# Inferring a barostat's volume measure from the virial theorems

I have four averages, made up for this exercise, for a cell of 32 water molecules at $T$ = 300 K and applied pressure $P$ = 1 bar. Each comes from a separate run, so I treat their standard errors $\delta$ as independent.

| Quantity | Value |
|---|---|
| mean volume $v$ | 0.9600 ± 0.0002 nm³ |
| standard deviation $s$ of the volume | 0.04200 ± 0.00015 nm³ |
| $p=\langle P_{\rm int}\rangle$ | −40 ± 5 bar |
| $w=\langle P_{\rm int}V\rangle$ | −84 ± 5 bar nm³ |

I want the volume measure that the barostat samples and the cell's equation of state.

## The two theorems

With $\beta=1/k_BT$ and canonical partition function $Q(N,V,T)$, I take the volume density to be

$$\rho(V)\propto V^n e^{-\beta PV}Q,$$

where $n$ is an unknown integer; the intended measure $dV$ has $n=0$. Defining $P_{\rm int}=k_BT\,\partial\ln Q/\partial V$ gives

$$k_BT\,\frac{d\rho}{dV}=\left(P_{\rm int}-P+\frac{nk_BT}{V}\right)\rho .$$

If $\rho$ and $V\rho$ vanish at zero and infinite volume, then $\int\rho'\,dV=0$ and, by parts, $\int V\rho'\,dV=-1$. Hence

$$\langle P_{\rm int}\rangle=P-nk_BT\langle V^{-1}\rangle,\qquad \langle P_{\rm int}V\rangle=P\langle V\rangle-(n+1)k_BT .$$

For $n=0$ these are the pressure and work virial theorems, $\langle P_{\rm int}\rangle=P$ and $\langle P_{\rm int}V\rangle=P\langle V\rangle-k_BT$.

## Model and inversion

I assume $Q\propto V^a e^{-\beta bV}$, so that $P_{\rm int}=ak_BT/V-b$ with unknown $a$ and $b$. Then $\rho$ is a gamma density of shape $m=a+n+1$ and scale $\theta=k_BT/(P+b)$, and the boundary conditions hold for $m>1$, $\theta>0$. Its moments $\langle V^j\rangle=\theta^j\,\Gamma(m+j)/\Gamma(m)$ give

$$v=m\theta,\qquad s^2=m\theta^2,\qquad \langle V^{-1}\rangle^{-1}=v-\frac{s^2}{v}\equiv u .$$

Each virial relation now yields an estimate of $n$:

$$n_p=\beta(P-p)u,\qquad n_w=\beta(Pv-w)-1 .$$

Once $n$ is fixed,

$$a=\frac{v^2}{s^2}-n-1,\qquad b=\frac{k_BT\,v}{s^2}-P .$$

## Carrying the errors through

I linearize in the data and add independent contributions in quadrature:

$$\delta u^2=\left(1+\frac{s^2}{v^2}\right)^2\delta v^2+\frac{4s^2}{v^2}\,\delta s^2,$$

$$\delta n_p^2=\beta^2\left[u^2\delta p^2+(P-p)^2\delta u^2\right],\qquad \delta n_w^2=\beta^2\left[\delta w^2+P^2\delta v^2\right].$$

I find $n_p$ = 0.95 ± 0.12 and $n_w$ = 1.05 ± 0.12. Both lie within one standard error of 1 and more than seven from 0 and 2. I therefore fix $n=1$: the barostat samples $V\,dV$.

How sharply do the two virial theorems single out this exponent? I plot the distance of a trial $n$ from each estimate, in units of that estimate's standard error, for the tabulated averages at $T$ = 300 K and $P$ = 1 bar. Each curve dips below one standard error in a narrow range whose only integer is $n=1$, while the intended $n=0$ misses by 8.2 standard errors for the pressure virial and 8.7 for the work virial.

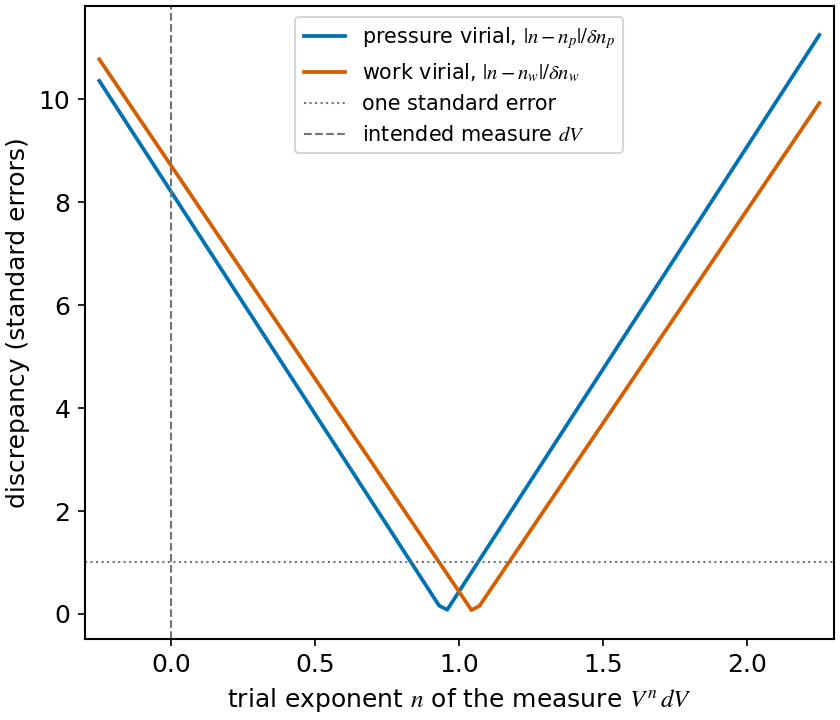

With $\epsilon_v=\delta v/v$ and $\epsilon_s=\delta s/s$, the differentials $da=2m\,(dv/v-ds/s)$ and $db=(P+b)(dv/v-2\,ds/s)$ give

$$\delta a=2m\sqrt{\epsilon_v^2+\epsilon_s^2},\qquad \delta b=(P+b)\sqrt{\epsilon_v^2+4\epsilon_s^2},$$

$$\operatorname{cov}(a,b)=m(P+b)\left(2\epsilon_v^2+4\epsilon_s^2\right).$$

The model's parameters are $a$ = 520.4 ± 3.7 and $b$ = 2.254 ± 0.016 GPa, with correlation coefficient 0.9996. They satisfy the boundary conditions.

## Correcting to the intended measure

At $n=0$ the same model has mean volume

$$v_0=\frac{(a+1)k_BT}{P+b}=u,$$

which is 0.9582 ± 0.0002 nm³. The extra factor $V$ thus raised the mean by 0.0018 nm³, or 9.2 times $\delta v$. Propagating $\delta a$ and $\delta b$ into $v_0$ reproduces $\delta u$ when I include their covariance; omitting it would inflate the error to 0.0097 nm³.

For a run with measure $dV$, the theorems predict $\langle P_{\rm int}\rangle$ = 1 bar and $\langle P_{\rm int}V\rangle=Pv_0-k_BT$ = −40.5 bar nm³. The latter is negative at positive applied pressure because $Pv_0$ is 0.023 times $k_BT$ in this cell.